# Sidewall slope caused by bulk absorption

**Result.** A resist film of thickness $D$ receives the dose $E(x,z)=t\,I(x)\,e^{-\alpha z}$ and is developed at a fixed dose threshold. Its sidewall makes an angle $\theta$ with the horizontal given by

$$\tan\theta=\frac{\mathrm{ILS}}{\alpha},\qquad \mathrm{ILS}=\left|\frac{d\ln I}{dx}\right| ,$$

with the image log-slope ILS taken at the edge position at the depth considered. If the ILS is constant along both edges of a line, the linewidths at top and bottom differ by

$$|\Delta w|=\frac{2\alpha D}{\mathrm{ILS}} .$$

**Conventions.** The coordinate $x$ runs along the wafer, across the line. The depth $z$ runs downward from $z=0$ at the resist surface to $z=D$ at the substrate. $I(x)$ is the intensity just below the surface, and $t$ is the exposure time. The absorption coefficient $\alpha>0$ refers to natural logarithms and to decay along $z$. The angle $\theta$ is the acute angle between sidewall and horizontal. The linewidth at depth $z$ is $w(z)$, and $\Delta w=w(D)-w(0)$. The short symbol $S$ stands for the ILS.

**Premises.** The coefficient $\alpha$ is the same at every point and at every moment of the exposure. The lateral image has the same shape at every depth, and no wave returns from the substrate. The boundary of the developed resist is the surface on which the dose equals the threshold $E_{\rm th}$. A positive resist dissolves where $E\ge E_{\rm th}$; a negative resist remains there.

## Problem 1. The threshold contour

Show that the edge position $x_e(z)$ satisfies

$$\ln I(x_e(z))=\ln\frac{E_{\rm th}}{t}+\alpha z ,$$

and that the edge at depth $z$ lies where a surface edge would lie if the exposure time were $t\,e^{-\alpha z}$.

### Solution

In a layer of thickness $dz$ the intensity $J(x,z)$ falls by the fraction $\alpha\,dz$, so

$$\frac{\partial J}{\partial z}=-\alpha J,\qquad J(x,0)=I(x).$$

The solution is $J=I(x)e^{-\alpha z}$. Since $\alpha$ does not change during the exposure, $J$ is constant in time for a steady source, and the dose is $E=tJ=t\,I(x)e^{-\alpha z}$.

On the boundary $E=E_{\rm th}$, hence

$$t\,I(x_e)\,e^{-\alpha z}=E_{\rm th}.$$

The logarithm of this equation is the stated contour. Read as $(t\,e^{-\alpha z})\,I(x_e)=E_{\rm th}$, the same equation is the edge condition at the surface for the exposure time $t\,e^{-\alpha z}$. Depth therefore acts on the edge as a reduction of dose.

## Problem 2. The local sidewall angle

Let $I$ be positive and continuously differentiable near the edge, with $dI/dx\neq0$ there. Show that

$$\left|\frac{dx_e}{dz}\right|=\frac{\alpha}{S(x_e)},\qquad \tan\theta=\frac{S(x_e)}{\alpha}.$$

### Solution

Because $dI/dx\ne0$, the implicit function theorem makes $x_e(z)$ a differentiable function. Differentiating the contour of Problem 1 with respect to $z$ gives

$$\left.\frac{d\ln I}{dx}\right|_{x_e}\frac{dx_e}{dz}=\alpha .$$

The absolute value of this equation is $S\,|dx_e/dz|=\alpha$, which is the first claim.

The tangent of the angle from the horizontal is the vertical step divided by the horizontal step:

$$\tan\theta=\left|\frac{dz}{dx_e}\right|=\frac{S(x_e)}{\alpha}.$$

The deviation from the vertical, $\pi/2-\theta$, has the tangent $\alpha/S$. It tends to zero as $\alpha\to0$ at fixed $S$. The thickness $D$ does not enter the local angle; it sets how far down the contour is followed.

The sign of $dx_e/dz$ equals the sign of $dI/dx$. With increasing depth, each edge moves toward the brighter side of the image.

## Problem 3. Linewidth difference for constant ILS

A line is centred at $x=0$ in an even image, and its width at the surface is $w_0$. Over the range swept by each edge, $\ln I$ is linear in $|x|$ with slope of magnitude $S$. Show that

$$w(z)=w_0+\frac{2\alpha z}{S}\quad\text{(positive resist)},\qquad w(z)=w_0-\frac{2\alpha z}{S}\quad\text{(negative resist)},$$

where the second case requires $w_0>2\alpha D/S$. Deduce that $|\Delta w|=2\alpha D/S$ in both cases.

### Solution

A positive line remains in the dark part of the image. Near its edges

$$I(x)=I_e\,e^{S(|x|-w_0/2)},\qquad t\,I_e=E_{\rm th},$$

where the second equation places the surface edges at $|x|=w_0/2$. The contour of Problem 1 becomes

$$S\left(|x_e|-\frac{w_0}{2}\right)=\alpha z .$$

Its two solutions are $x_e=\pm(w_0/2+\alpha z/S)$. Their separation is $w_0+2\alpha z/S$. The factor 2 counts the two edges, each of which moves outward by $\alpha z/S$.

A negative line remains in the bright part, so the exponent of $I$ changes sign:

$$-S\left(|x_e|-\frac{w_0}{2}\right)=\alpha z .$$

Each edge now moves inward by $\alpha z/S$, and the width is $w_0-2\alpha z/S$. It stays positive down to the substrate if $w_0>2\alpha D/S$.

At $z=D$ the two cases give $\Delta w=+2\alpha D/S$ and $\Delta w=-2\alpha D/S$. The positive line has the wider foot, the negative line the narrower one. Measured through the resist at the foot, the sidewall angle is $\theta$ for the positive line and $\pi-\theta$ for the negative line.

The sidewalls are straight, since $x_e$ is linear in $z$. Each one covers the height $D$ over the horizontal distance $|\Delta w|/2$, so

$$\tan\theta=\frac{D}{|\Delta w|/2}=\frac{S}{\alpha},$$

in agreement with Problem 2.

## Problem 4. Linewidth difference for varying ILS

For a positive line in an even image, let $S(x)$ be continuous and positive over the range swept by the right edge. Show that

$$\Delta w=2\int_0^D\frac{\alpha\,dz}{S(x_e(z))},\qquad \frac{2\alpha D}{S_{\max}}\le\Delta w\le\frac{2\alpha D}{S_{\min}},$$

where $S_{\max}$ and $S_{\min}$ are the extreme values of $S$ in that range. If $S$ is also continuously differentiable and the surface edge lies at an inflection point of $I$, show further that

$$\Delta w=\frac{2\alpha D}{S_0}\left(1+\frac{\alpha D}{2}\right)+o\big((\alpha D)^2\big),\qquad S_0=S(x_e(0)),$$

as $\alpha D\to0$ for a fixed image and a fixed surface edge.

### Solution

At the right edge of a positive line $dI/dx>0$, so Problem 2 gives $dx_e/dz=\alpha/S(x_e)$. Integration from $0$ to $D$ gives the shift of the right edge. By symmetry the left edge moves equally far in the opposite direction, which doubles the result. Replacing $S$ in the integrand by $S_{\max}$ or $S_{\min}$ gives the bounds.

For the expansion, put $u=\alpha z$. Then

$$\frac{dx_e}{du}=\frac1S,\qquad \frac{d^2x_e}{du^2}=-\frac{S'}{S^2}\frac{dx_e}{du}=-\frac{S'}{S^3},$$

where the prime denotes $d/dx$. Taylor's theorem at $u=0$, doubled for two edges, gives

$$\Delta w=\frac{2\alpha D}{S_0}\left(1-\frac{\alpha D\,S_0'}{2S_0^2}\right)+o\big((\alpha D)^2\big).$$

Since $S=I'/I$ at this edge,

$$S'=\frac{I''}{I}-S^2 .$$

At an inflection point $I''=0$, so $S_0'=-S_0^2$, and the bracket becomes $1+\alpha D/2$.

## Problem 5. A sinusoidal grating image

The image of a grating with period $p$ is

$$I(x)=I_0\left[1-m\cos\frac{2\pi x}{p}\right],\qquad 0<m<1 ,$$

and the exposure time is set by $t\,I_0=E_{\rm th}$. For a positive resist with $e^{\alpha D}-1<m$, show that the line centred at $x=0$ has

$$w(z)=\frac p2+\frac p\pi\arcsin\frac{e^{\alpha z}-1}{m},$$

and that the ILS at its edges is

$$S(z)=\frac{2\pi}{p}\,e^{-\alpha z}\sqrt{m^2-\left(e^{\alpha z}-1\right)^2},\qquad S(0)=\frac{2\pi m}{p}.$$

Deduce that the sidewall is steepest at the top and that $\Delta w>2\alpha D/S(0)$.

### Solution

With $t\,I_0=E_{\rm th}$ the contour reads

$$1-m\cos\frac{2\pi x_e}{p}=e^{\alpha z},\qquad \cos\frac{2\pi x_e}{p}=-\frac{e^{\alpha z}-1}{m}.$$

The condition $e^{\alpha D}-1<m$ keeps the right side above $-1$ at every depth in the film. For the right edge, with $0<x_e<p/2$,

$$\frac{2\pi x_e}{p}=\frac\pi2+\arcsin\frac{e^{\alpha z}-1}{m}.$$

Since $w=2x_e$, this is the stated width.

The logarithmic derivative of the image is

$$\frac{d\ln I}{dx}=\frac{2\pi}{p}\,\frac{m\sin(2\pi x/p)}{1-m\cos(2\pi x/p)} .$$

On the contour the denominator equals $e^{\alpha z}$. The numerator is $m\sin(2\pi x_e/p)=\sqrt{m^2-(e^{\alpha z}-1)^2}$, positive for $0<x_e<p/2$. Their ratio gives $S(z)$.

Both factors $e^{-\alpha z}$ and $\sqrt{m^2-(e^{\alpha z}-1)^2}$ decrease with depth, so $S(z)$ decreases and $\tan\theta=S(z)/\alpha$ is largest at $z=0$. In the integral of Problem 4 the integrand $\alpha/S(z)$ exceeds $\alpha/S(0)$ for every $z>0$. Hence $\Delta w>2\alpha D/S(0)$.

## Problem 6. An ArF resist film

A model positive ArF resist has $\alpha=$ 1.2 µm⁻¹ and thickness $D=$ 100 nm. It is exposed with the image and exposure time of Problem 5, with an assumed period $p=$ 90 nm and an assumed modulation $m=$ 0.9.

1. Find the sidewall angle at the top and the linewidth difference for an ILS held at its top value.
2. Find the linewidth difference and the sidewall angles for the full sinusoidal image.
3. Find the thickness at which the full linewidth difference equals a given budget $b=$ 3 nm.

**Answers.** (1) $\theta=$ 88.91° and $\Delta w=$ 3.82 nm. (2) $\Delta w=$ 4.07 nm, with the angle falling from 88.91° at the top to 88.75° at the foot. (3) $D_b=$ 74.9 nm.

### Solution

**Part 1.** The absorption exponent is $\alpha D=$ 0.120, so the dose at the substrate is 0.887 times the dose at the surface. The ILS at the top edge is

$$S(0)=\frac{2\pi m}{p},$$

which equals 62.8 µm⁻¹. Then $\tan\theta=S(0)/\alpha=$ 52.4, and $\theta=$ 88.91°. With this ILS held constant, each edge moves by $\alpha D/S(0)=$ 1.91 nm, and the linewidth difference is $2\alpha D/S(0)=$ 3.82 nm.

**Part 2.** Here $e^{\alpha D}-1=$ 0.127, which is less than $m$, so the formulas of Problem 5 hold down to the substrate. They give:

| Depth (nm) | Linewidth (nm) | ILS (µm⁻¹) | Angle $\theta$ (degrees) |
|---:|---:|---:|---:|
| 0 | 45.00 | 62.8 | 88.91 |
| 50 | 46.97 | 59.0 | 88.84 |
| 100 | 49.07 | 55.2 | 88.75 |

The difference between the last and first linewidths is $\Delta w=$ 4.07 nm. It lies between the bounds of Problem 4, $2\alpha D/S(0)=$ 3.82 nm and $2\alpha D/S(D)=$ 4.35 nm. The constant-ILS value falls short of it by 6.2 percent.

The surface edge at $x=p/4$ is an inflection point of the image. The two-term expansion of Problem 4 therefore applies and gives 4.05 nm, closer to the full result than the constant-ILS value.

The thickness $D$ is varied in the plot of the linewidth difference $\Delta w$, with $\alpha=$ 1.2 µm⁻¹, $p=$ 90 nm and $m=$ 0.9 held fixed. The three curves start together, and the full result then rises increasingly above the straight line for constant ILS. The two-term expansion follows it more closely but also falls short in thick films.

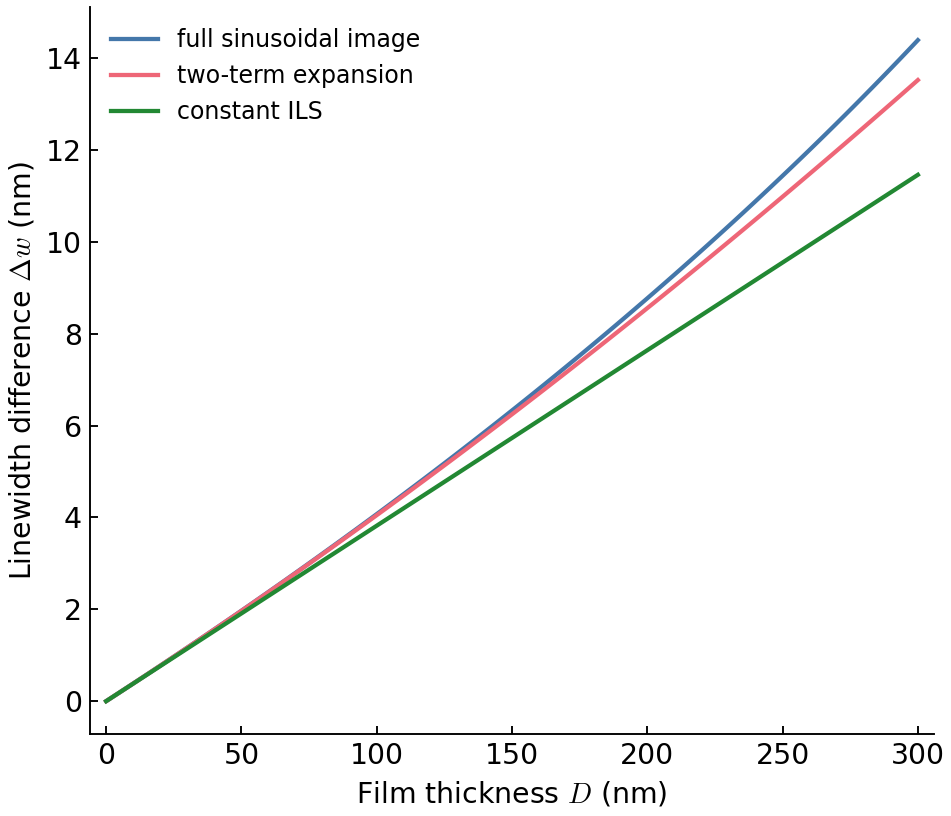

**Part 3.** Setting $\Delta w=b$ in the width formula of Problem 5 gives

$$e^{\alpha D_b}-1=m\sin\frac{\pi b}{p},\qquad D_b=\frac1\alpha\ln\left(1+m\sin\frac{\pi b}{p}\right).$$

The result is $D_b=$ 74.9 nm. The constant-ILS formula would give $S(0)\,b/(2\alpha)=$ 78.5 nm, a larger thickness, because it underestimates the linewidth difference at each thickness.